# Rigidity threshold of amorphous Ga₂O₃ with partly active bond angles

## Problem

A model of amorphous Ga₂O₃ consists of $N$ atoms in a periodic box of fixed size and shape, with $N$ large. Each Ga atom is bonded to four O atoms, each O atom is bonded to two or three Ga atoms, and there are no Ga–Ga or O–O bonds. At any atom no two bonds are collinear and no three are coplanar, so twofold O is bent and threefold O is pyramidal.

Every bond is a harmonic spring. An atom with $r$ bonds also carries a list of $2r-3$ bond angles, constructed in the solution. Each listed angle is either *active*, meaning that it is a harmonic spring, or *free*, meaning that it costs no energy. Angles are made active at random and independently of one another. All springs are relaxed in the reference structure, and changes of lengths and angles are taken to first order in the displacements.

The following parameters are assumed, so the numerical results belong to the model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Probability that a listed angle at Ga is active | $f_{\mathrm{Ga}}$ | 0.5 |
| Probability that a listed angle at O is active | $f_{\mathrm O}$ | 0.2 |
| Number density of atoms | $n$ | 8 × 10²² cm⁻³ |
| Ga₂O₂ rings per formula unit, used in part (d) | $\nu$ | 0.5 |

**(a)** Derive the mean coordination $r_c$ at which the constraints balance the degrees of freedom when a fraction $f$ of the listed angles is active.

**(b)** Find the mean coordination, $f$ and $r_c$ for the model. Give a lower bound on the number of zero-energy modes per unit volume.

**(c)** Find the value of $f_{\mathrm{Ga}}$ that brings the network to the threshold at fixed $f_{\mathrm O}$. Find also the fraction of Ga atoms that would have to become fivefold to reach it with both probabilities unchanged.

**(d)** Let the fourfold network contain pairs of GaO₄ tetrahedra that share an edge. Each pair forms a Ga₂O₂ ring, no two rings have an atom in common, and the four ring angles are on the lists. Improve the bound of part (b), and decide whether the network is rigid at the value of $f_{\mathrm{Ga}}$ found in part (c).

## Solution to (a)

### At "constraint": one row of a matrix

Collect the atomic displacements in a vector $u$ with $3N$ components, and number the springs $j=1,\dots,N_c$. The first-order change of the length or angle held by spring $j$ is $(Cu)_j$, which defines a matrix $C$ with $N_c$ rows and $3N$ columns. The energy is

$$E=\frac12\sum_{j=1}^{N_c}k_j\,(Cu)_j^2,\qquad k_j>0, \tag{1}$$

with $k_j$ in N/m for a bond and in J/rad² for an angle.

A *zero mode* is a displacement with $E=0$. Since no term of (1) is negative, this is equivalent to $Cu=0$. A *self-stress* is a set of spring tensions and torques $t$ that leaves no net force on any atom, $C^{\mathsf T}t=0$. It is therefore a linear relation among the rows of $C$, and it marks one constraint as redundant.

By the rank–nullity theorem the numbers of independent zero modes and self-stresses are

$$N_0=3N-\operatorname{rank}C,\qquad N_s=N_c-\operatorname{rank}C .$$

Subtraction removes the rank. Write $z=N_0/N$, $s=N_s/N$ and $n_c=N_c/N$ for the counts per atom, averaged over the random choice of active angles. Then

$$z-s=3-n_c. \tag{2}$$

The three uniform translations of the box contribute $3/N$ to $z$, which vanishes at large $N$.

### At "threshold": what the count decides

We call the network *rigid* if $z=0$, and *isostatic* if $z=s=0$. Because $z$ and $s$ cannot be negative, (2) gives

$$z\ge 3-n_c,\qquad s\ge n_c-3. \tag{3}$$

A network with $n_c<3$ thus has zero modes in proportion to its size, and one with $n_c>3$ has self-stresses in proportion to its size. The *threshold* is defined by $n_c=3$. There (2) says $z=s$, so the threshold condition is necessary for an isostatic network, and it becomes sufficient when $s=0$ is known as well.

### At "active": a spring is present or absent

The spring constants do not appear in the condition $Cu=0$. Multiplying every bending constant by the same positive factor, however small, leaves $z$ and $s$ unchanged. The fraction $f$ therefore counts the angular rows that are present in $C$. It is not a ratio of bending to stretching stiffness: a network in which all listed angles have weak springs has $f=1$.

### At "r/2": bonds are shared, angles are not

Let atom $i$ have $r_i$ bonds. The sum $\sum_i r_i$ counts each bond once from each end, so there are $\frac12\sum_i r_i$ stretching constraints, or $r/2$ for an atom of coordination $r$. An angle has a single vertex and is assigned wholly to the atom at that vertex. The bending count carries no factor $\frac12$.

### At "2r − 3": the number of independent angles

An atom with $r$ bonds has $r(r-1)/2$ bond angles. They are functions of the unit vectors $\mathbf e_1,\dots,\mathbf e_r$ along the bonds, through $\cos\theta_{jk}=\mathbf e_j\cdot\mathbf e_k$. These vectors have $2r$ degrees of freedom. For $r\ge2$ and non-collinear bonds, three independent common rotations move the vectors and leave all angles unchanged. At most $2r-3$ angle changes are therefore independent.

To reach this number, put $\theta_{12}$ on the list, and add the pair $\theta_{1j},\theta_{2j}$ for each further bond $j=3,\dots,r$. A small change of $\mathbf e_j$ is perpendicular to $\mathbf e_j$. It changes $\cos\theta_{1j}$ and $\cos\theta_{2j}$ by its scalar products with the projections

$$\mathbf p_1=\mathbf e_1-(\mathbf e_1\cdot\mathbf e_j)\,\mathbf e_j,\qquad \mathbf p_2=\mathbf e_2-(\mathbf e_2\cdot\mathbf e_j)\,\mathbf e_j .$$

These satisfy

$$\mathbf e_j\cdot(\mathbf p_1\times\mathbf p_2)=\mathbf e_j\cdot(\mathbf e_1\times\mathbf e_2),$$

which is nonzero because the three bonds are not coplanar. The two projections are then independent, and moving $\mathbf e_j$ adjusts its two angles at will without disturbing any angle listed earlier. The list contains

$$1+2(r-2)=2r-3$$

angles that are independent at that atom: one at twofold O, three at threefold O and five at fourfold Ga.

### At "five angles at Ga": the sixth angle

For four bonds,

$$\Big|\sum_{j=1}^4\mathbf e_j\Big|^2=4+2\sum_{j<k}\cos\theta_{jk}.$$

In a regular tetrahedron the vector sum vanishes, so the left side is of second order in the displacements. All six angles have the same sine, and the first-order part of the identity becomes

$$\sum_{j<k}\delta\theta_{jk}=0. \tag{4}$$

Six angles of rank five obey a single linear relation, and (4) is that relation. It involves all six, so any five of them are independent and fix the remaining one.

### At "pyramidal O": why the geometry is a premise

Suppose that a threefold O atom were planar, with three angles smaller than $\pi$ that add up to $2\pi$. Displacements within the plane preserve this sum. Displacements normal to the plane change each $\mathbf e_j$ by a vector perpendicular to all three bonds, and so leave every $\mathbf e_j\cdot\mathbf e_k$ unchanged to first order. Such a site has two independent angular constraints. The count of three used here rests on the premise that the site is pyramidal.

### At "mean coordination": which average f is

Let $f_i$ be the probability that a listed angle at atom $i$ is active, and let $\bar r=\frac1N\sum_i r_i$. Adding the stretching and bending constraints gives

$$n_c=\frac1N\sum_i\Big[\frac{r_i}{2}+f_i\,(2r_i-3)\Big].$$

Define $f$ as the active fraction of all listed angles,

$$f=\frac{\sum_i f_i\,(2r_i-3)}{\sum_i(2r_i-3)}. \tag{5}$$

The denominator equals $N(2\bar r-3)$, because $2r-3$ is linear in $r$. Hence

$$n_c=\frac{\bar r}{2}+f\,(2\bar r-3). \tag{6}$$

Equation (6) holds for any mixture of coordinations with all $r_i\ge2$, provided that each atom enters $f$ with the length of its list as its weight.

### At the result: solving for the threshold

Setting $n_c=3$ in (6) gives $\bar r\,(1+4f)/2=3(1+f)$. The threshold coordination is

$$\boxed{\,r_c=\frac{6(1+f)}{1+4f}\,} \tag{7}$$

Its derivative, $dr_c/df=-18/(1+4f)^2$, is negative. As angles are released, $r_c$ rises monotonically from $12/5$ = 2.4 at $f=1$, where bonding is fully directional, to 6 at $f=0$, where all angles are free.

Two rearrangements of (6) are needed below. The first gives the shortfall of constraints, and the second gives the threshold fraction $f_c$ at a prescribed coordination:

$$3-n_c=\frac{1+4f}{2}\,(r_c-\bar r),\qquad f_c=\frac{6-\bar r}{4\bar r-6}. \tag{8}$$

The value $f_c$ lies between 0 and 1 for $12/5\le\bar r\le6$.

### At "r ≥ 2": terminal atoms

An atom with one bond has no angle, whereas $2r-3$ would assign it $-1$. If a fraction $x_1$ of the atoms is onefold, the number of listed angles per atom is $2\bar r-3+x_1$. The same steps then give

$$r_c=\frac{6(1+f)-2fx_1}{1+4f}.$$

The stated network has $x_1=0$, so (7) applies to it.

## Solution to (b)

### At "fourfold Ga": the oxygen coordination follows

Every bond joins one Ga atom to one O atom. A formula unit has $2\times4=8$ bond ends on Ga and hence 8 on its three O atoms. The mean O coordination is $8/3$, which with twofold and threefold sites means one twofold and two threefold O atoms per formula unit. The mean over all five atoms is

$$\bar r=\frac{8+8}{5}=\frac{16}{5},$$

that is, $\bar r$ = 3.2. The inventory per formula unit is:

| Atoms | Degrees of freedom | Stretching constraints | Listed angles |
|---|---|---|---|
| 2 fourfold Ga | 6 | 4 | 10 |
| 1 twofold O | 3 | 1 | 1 |
| 2 threefold O | 6 | 3 | 6 |
| Total | 15 | 8 | 17 |

The bonds leave a shortfall of $15-8=7$, to be made up from 17 listed angles. Thus $f_c=7/17$ = 0.412, which is also what (8) gives at $\bar r=16/5$.

### At "partly active": the numbers

With 10 listed angles on Ga and 7 on O, equations (5) and (6) become

$$f=\frac{10f_{\mathrm{Ga}}+7f_{\mathrm O}}{17},\qquad 3-n_c=\frac{7-10f_{\mathrm{Ga}}-7f_{\mathrm O}}{5}. \tag{9}$$

The assumed probabilities give 6.4 active angles per formula unit and $f$ = 0.376, which is below $f_c$. Equation (7) gives $r_c$ = 3.296, which is above $\bar r$. The network has $n_c$ = 2.88 constraints per atom, a shortfall of 0.120 per atom.

Multiplying the counts per atom by $n$ = 8 × 10²² cm⁻³ gives the densities:

| Quantity | Expression | Density in cm⁻³ |
|---|---|---|
| Degrees of freedom | $3n$ | 2.400 × 10²³ |
| Bonds | $n\bar r/2$ | 1.280 × 10²³ |
| Active angles | $nf(2\bar r-3)$ | 1.024 × 10²³ |
| Shortfall | $n(3-n_c)$ | 9.6 × 10²¹ |

By (3), the model has at least 9.6 × 10²¹ zero modes per cm³, or 9.6 per nm³. It is not rigid.

### At "fraction": weighting by atoms gives another number

The average over atoms, $(2f_{\mathrm{Ga}}+3f_{\mathrm O})/5$, equals 0.320. Inserted in (6) in place of $f$, it would give a shortfall of 0.312 per atom, which is 2.6 times the correct value. The difference arises because Ga supplies $2/5$ of the atoms but $10/17$ of the listed angles.

## Solution to (c)

### At "the threshold": a line in the plane of the two probabilities

By (9), the network with fourfold Ga is at threshold when

$$10f_{\mathrm{Ga}}+7f_{\mathrm O}=7. \tag{10}$$

At $f_{\mathrm O}$ = 0.2 this requires $f_{\mathrm{Ga}}=7(1-f_{\mathrm O})/10$ = 0.560. The four extreme choices of the probabilities give:

| $f_{\mathrm{Ga}}$ | $f_{\mathrm O}$ | $f$ | $r_c$ | Shortfall per formula unit, $5(3-n_c)$ |
|---|---|---|---|---|
| 0 | 0 | 0 | 6 | 7 |
| 0 | 1 | 7/17 | 3.20 | 0 |
| 1 | 0 | 10/17 | 2.84 | −3 |
| 1 | 1 | 1 | 2.40 | −10 |

The same bond network thus has a shortfall, a balance or an excess of constraints, according to which angles are active.

### At the two middle rows: a count by rigid bodies

For $f_{\mathrm{Ga}}=1$ and $f_{\mathrm O}=0$, each GaO₄ unit has its four lengths and five angles fixed and moves as a rigid body. The two bodies in a formula unit have 12 degrees of freedom. An O atom shared by $r$ bodies makes $r$ corners coincide, which imposes $3(r-1)$ conditions. One twofold and two threefold O atoms impose $3+6+6=15$, and $12-15=-3$ agrees with the table.

For $f_{\mathrm{Ga}}=0$ and $f_{\mathrm O}=1$, the rigid bodies are the O atoms together with their Ga neighbours. Three such bodies have 18 degrees of freedom. Each of the two Ga atoms joins four bodies and imposes 9 conditions, and $18-18=0$ agrees as well.

### At "probability": five listed angles or six geometric ones

Consider a different rule for regular tetrahedra, in which each of the six geometric angles at Ga is active with probability $p$. By (4), $m$ active angles supply $m$ independent constraints at the site for $m\le5$, and five for $m=6$. The mean of $m$ is $6p$, and $m=6$ occurs with probability $p^6$. The equivalent fraction of the five-angle list is therefore

$$f_{\mathrm{Ga}}=\frac{6p-p^6}{5}.$$

For $p$ = 0.5 this is 0.597, which exceeds the threshold value 0.560. The same numerical probability puts the network below the threshold under the rule of the problem and above it under the six-angle rule, so the set of angles to which a probability refers is part of the data.

### At "raising the coordination": f moves too

Let a fraction $y$ of the Ga atoms be fivefold, so that the mean Ga coordination is $g=4+y$. A formula unit then has $2g$ bonds, the mean O coordination is $2g/3$, and $\bar r=4g/5$. The O atoms can remain twofold and threefold for $g\le9/2$.

The lists now hold $4g-6$ angles on Ga and $4g-9$ on O per formula unit. The weights in (5) depend on $g$, so the threshold is found from the full count:

$$2g+f_{\mathrm{Ga}}(4g-6)+f_{\mathrm O}(4g-9)=15,$$

$$g=\frac{15+6f_{\mathrm{Ga}}+9f_{\mathrm O}}{2+4f_{\mathrm{Ga}}+4f_{\mathrm O}}. \tag{11}$$

The assumed probabilities give $g$ = 4.125, within the allowed range. The threshold is reached when 12.5 % of the Ga atoms are fivefold. At that composition (5) gives $f$ = 0.375, and (7) returns $r_c$ = 3.300, equal to $4g/5$.

## Solution to (d)

### At "independent": independence at each atom does not extend to rings

The lists remove redundancy among the angles at a single atom. Constraints at different atoms can still be related. In a Ga₂O₂ ring, take one Ga atom with ring bonds of lengths $a$ and $b$ that enclose the angle $\theta$. The distance $d$ between the two O atoms obeys $d^2=a^2+b^2-2ab\cos\theta$, so

$$d\,\delta d=(a-b\cos\theta)\,\delta a+(b-a\cos\theta)\,\delta b+ab\sin\theta\,\delta\theta. \tag{12}$$

The second Ga atom gives an expression of the same form for the same $\delta d$. If both Ga ring angles are active, equating the two expressions yields a linear relation among six rows of $C$, namely four bonds and two angles. The relation is nontrivial because $\sin\theta\neq0$, and it is therefore a self-stress.

The same argument applied to the Ga–Ga distance yields a self-stress when both O ring angles are active. The two are independent, since each contains angles that the other lacks.

As a check on (2), take an isolated nonplanar ring with all four angles active. Its six interatomic distances are fixed, so its zero modes are the six rigid motions. With 12 coordinates and 8 constraints, $N_0-N_s=4$ gives $N_s=2$, the two self-stresses just constructed.

### At "lower bound": each redundancy adds a zero mode

Both Ga angles of a ring are active with probability $f_{\mathrm{Ga}}^2$, and both O angles with probability $f_{\mathrm O}^2$. Different rings have no constraint in common, so their self-stresses are independent. There are $\nu/5$ rings per atom, which gives

$$s\ge\frac{\nu}{5}\big(f_{\mathrm{Ga}}^2+f_{\mathrm O}^2\big).$$

The rings leave the coordinations, and hence $n_c$, unchanged. Combining this bound with (2) and (9),

$$z\ge\frac{7-10f_{\mathrm{Ga}}-7f_{\mathrm O}+\nu\big(f_{\mathrm{Ga}}^2+f_{\mathrm O}^2\big)}{5}. \tag{13}$$

With $\nu$ = 0.5 and the probabilities of part (b), the rings hold at least 0.029 self-stresses per atom, and $z$ is at least 0.149. The lower bound on the density of zero modes rises from 9.6 × 10²¹ cm⁻³ to 1.19 × 10²² cm⁻³.

### At "isostatic": a balanced count with zero modes

At $f_{\mathrm{Ga}}$ = 0.560 the network satisfies (10), and $\bar r=r_c$. The ring term in (13) remains, so $z=s$ is at least 0.0354 per atom. This amounts to at least 2.83 × 10²¹ cm⁻³ zero modes and as many self-stresses. The network with rings is at the threshold and is not rigid.

Rigidity requires the right side of (13) to be zero or negative. Its numerator has the slope $-10+2\nu f_{\mathrm{Ga}}$ with respect to $f_{\mathrm{Ga}}$. This slope is negative, because rings without common atoms have $\nu\le1$. For $\nu>0$ the requirement is therefore that $f_{\mathrm{Ga}}$ reach the smaller root of the quadratic:

$$f_{\mathrm{Ga}}\ge\frac{5-\sqrt{25-\nu\,\big(7-7f_{\mathrm O}+\nu f_{\mathrm O}^2\big)}}{\nu}. \tag{14}$$

As $\nu\to0$ the right side tends to $7(1-f_{\mathrm O})/10$, the threshold of part (c). For the assumed ring content, a necessary condition for rigidity is that $f_{\mathrm{Ga}}$ be at least 0.579, above the value 0.560 at which the mean coordination equals $r_c$.

The probability $f_{\mathrm{Ga}}$ is varied in the figure at fixed $f_{\mathrm O}$ = 0.2, and the curves show the lower bound (13) on $z$, replaced by zero where it is negative, for no rings, for the assumed $\nu$ = 0.5 and for the upper limit $\nu=1$. Without rings the bound vanishes at the threshold $f_{\mathrm{Ga}}$ = 0.560, whereas with the assumed rings it is still 0.0354 per atom there and reaches zero only at 0.579. A network is not rigid where its curve lies above zero, but a vanishing bound does not prove that it is rigid.

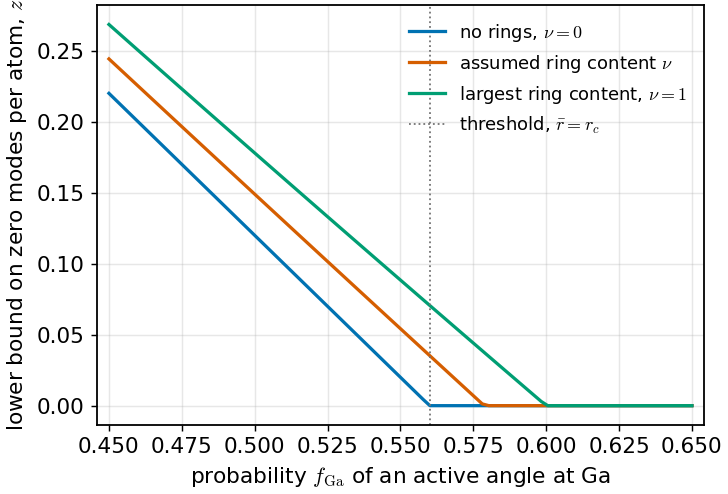

